**How finite cluster size blurs a resist image: predicting the response to a change**

A zirconium-oxo aggregate in a metal-oxide resist is modelled as a sphere of radius R = 3 nm. It is exposed to a sinusoidal activation pattern of pitch p = 20 nm. How does the pattern of aggregate responses react when one of the following is changed and everything else is kept?

(a) The radius rises to 4 nm.
(b) The pitch rises to 30 nm.
(c) Activation counts at the surface of the aggregate instead of throughout its volume.
(d) The dose rises by the fraction δ = 0.05.
(e) The pitch falls to 3.5 nm.

**The result to be used**

Let the activation density be a(x) = a₀(1 + m cos kx), with k = 2π/p and 0 < m ≤ 1. It does not vary along y and z. The response A of an aggregate is the average of a over its volume, and it is assigned to the position X of the aggregate's centre.

Cut the sphere into slices at distance u from the centre, measured along x. A slice has area π(R² − u²), so the normalised weight is

w(u) = 3(R² − u²)/(4R³), for |u| ≤ R.

In the average of cos k(X + u), the part containing sin ku vanishes because w is even. What remains is A(X) = a₀(1 + mF cos kX), with

F = ∫ w(u) cos ku du, taken from −R to R.

Integrating by parts twice gives ∫(R² − u²) cos ku du = 4(sin kR − kR cos kR)/k³. With x̂ = kR, therefore,

F = 3(sin x̂ − x̂ cos x̂)/x̂³.

For small x̂, expand the cosine under the integral. The moments ⟨u²⟩ = R²/5 and ⟨u⁴⟩ = 3R⁴/35 give

F = 1 − x̂²/10 + x̂⁴/280 − …

A Gaussian blur of standard deviation σ multiplies the modulation by exp(−k²σ²/2) = 1 − k²σ²/2 + … The two factors agree through second order in kR if σ = R/√5. They differ at fourth order, where F minus the Gaussian factor begins with −x̂⁴/700.

In the reference case x̂ = 0.942, F = 0.9139 and σ = 1.34 nm. The Gaussian factor is 0.9150. The fractional loss of modulation is 1 − F = 0.0861.

**(a) Larger radius**

*Reasoning.* Substituting u = Rt gives F = (3/4)∫(1 − t²) cos x̂t dt from −1 to 1. Its derivative with respect to x̂ is −(3/4)∫(1 − t²) t sin x̂t dt. For 0 < x̂ ≤ π the integrand is nowhere negative, so F falls as x̂ grows. A larger radius raises x̂ and lowers the modulation. To leading order the loss is x̂²/10, which is proportional to R², so it should grow by the factor (4/3)² = 1.78. The next term of the series makes the loss (x̂²/10)(1 − x̂²/28 + …), which pulls this factor down.

*Calculation.* Now x̂ = 1.26 and F = 0.8507. The loss is 0.149, larger than before by the factor 1.73. Sign and size agree with the prediction, and the factor lies below the leading estimate, as the next term requires.

**(b) Larger pitch**

*Reasoning.* The pitch enters F through x̂ = 2πR/p. A larger pitch lowers x̂, so the modulation rises. The leading loss is proportional to 1/p² and should change by the factor (20/30)² = 0.444. Because x̂ is now smaller, the correction 1 − x̂²/28 is closer to 1 than in the reference case, which pushes the factor up.

*Calculation.* With x̂ = 0.628, F = 0.9611 and the loss is 0.0389. The ratio to the reference loss is 0.452, above the leading estimate.

**(c) Activation counted at the surface**

*Reasoning.* The outer radius is unchanged, but the average now runs over the spherical surface. Weight moves from small |u| to large |u|, where cos ku is smaller for kR ≤ π. The modulation must fall. The mean square of u rises from R²/5 to R²/3, so the loss should grow by about 5/3.

*Calculation.* Equal intervals of u cut equal areas from a spherical surface, so the weight is the constant 1/(2R). The modulation factor becomes

S = (1/(2R)) ∫ cos ku du = sin x̂/x̂.

Here S = 0.8584. The loss is 0.142, which is 1.65 times the volume-averaged loss. The equivalent small-kR Gaussian width rises from R/√5 to R/√3, that is, from 1.34 nm to 1.73 nm.

**(d) Higher dose**

*Reasoning.* Assume an activation modulation m = 0.6 and a sharp development threshold: an aggregate is retained if A ≥ a₀. At the reference dose the edges of the retained line centred on X = 0 lie at X = ±p/4. Let activation be proportional to dose. A higher dose lifts A everywhere, so both edges move outward and the line of retained centres widens. The slope of A at the edge has magnitude a₀kmF. Finite cluster size reduces this slope by F, so to first order in δ it enlarges the edge shift by 1/F relative to a point-like aggregate.

*Calculation.* The new edge satisfies (1 + δ)(1 + mF cos kX) = 1. Its outward shift is

s = (1/k) arcsin{δ/[(1 + δ)mF]},

provided that the argument does not exceed 1. This gives s = 0.277 nm per edge. Setting F = 1 for a point-like aggregate gives 0.253 nm. The ratio is 1.094, compared with the first-order prediction 1/F = 1.094. The line of retained centres widens by 2s = 0.554 nm.

**(e) Pitch smaller than the aggregate diameter**

*Reasoning.* Now x̂ = 5.39, which lies between 3π/2 and 2π, so the monotonic argument of part (a) no longer applies. The sign of F is that of g(x̂) = sin x̂ − x̂ cos x̂. At x̂ = 3π/2, g = −1. Its derivative is g′ = x̂ sin x̂, which is negative between π and 2π, so g stays negative up to 2π. The modulation must therefore reverse: aggregates centred on activation maxima respond least. The Gaussian factor is positive for every x̂ and cannot give this sign.

*Calculation.* F = −0.0795, while the Gaussian expression gives 0.0550. The size of the modulation is 0.0795 m, and its phase is shifted by half a period.

The pitch at which the reversal sets in follows from g(x̂) = 0, or tan x̂ = x̂. Since g is positive for 0 < x̂ ≤ π and falls from π to −2π between x̂ = π and x̂ = 2π, its first positive root lies in that second interval. The root is x̂ = 4.493. For R = 3 nm it corresponds to p = 2πR/x̂ = 4.19 nm. At that pitch the response is the same for every centre position, whatever the value of m.

The modulation factor is plotted against x̂ = kR for the volume-averaged sphere and for a Gaussian blur with σ = R/√5. The two curves nearly coincide at small x̂ and separate as x̂ grows. F passes through zero at x̂ = 4.493 and is negative beyond it, while the Gaussian factor stays positive.

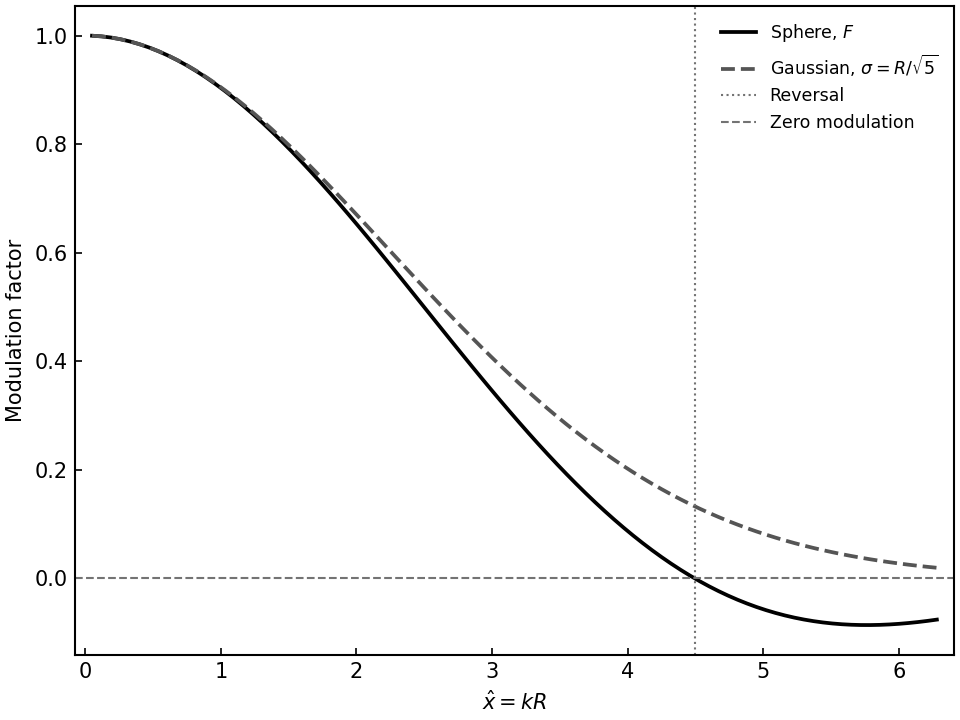

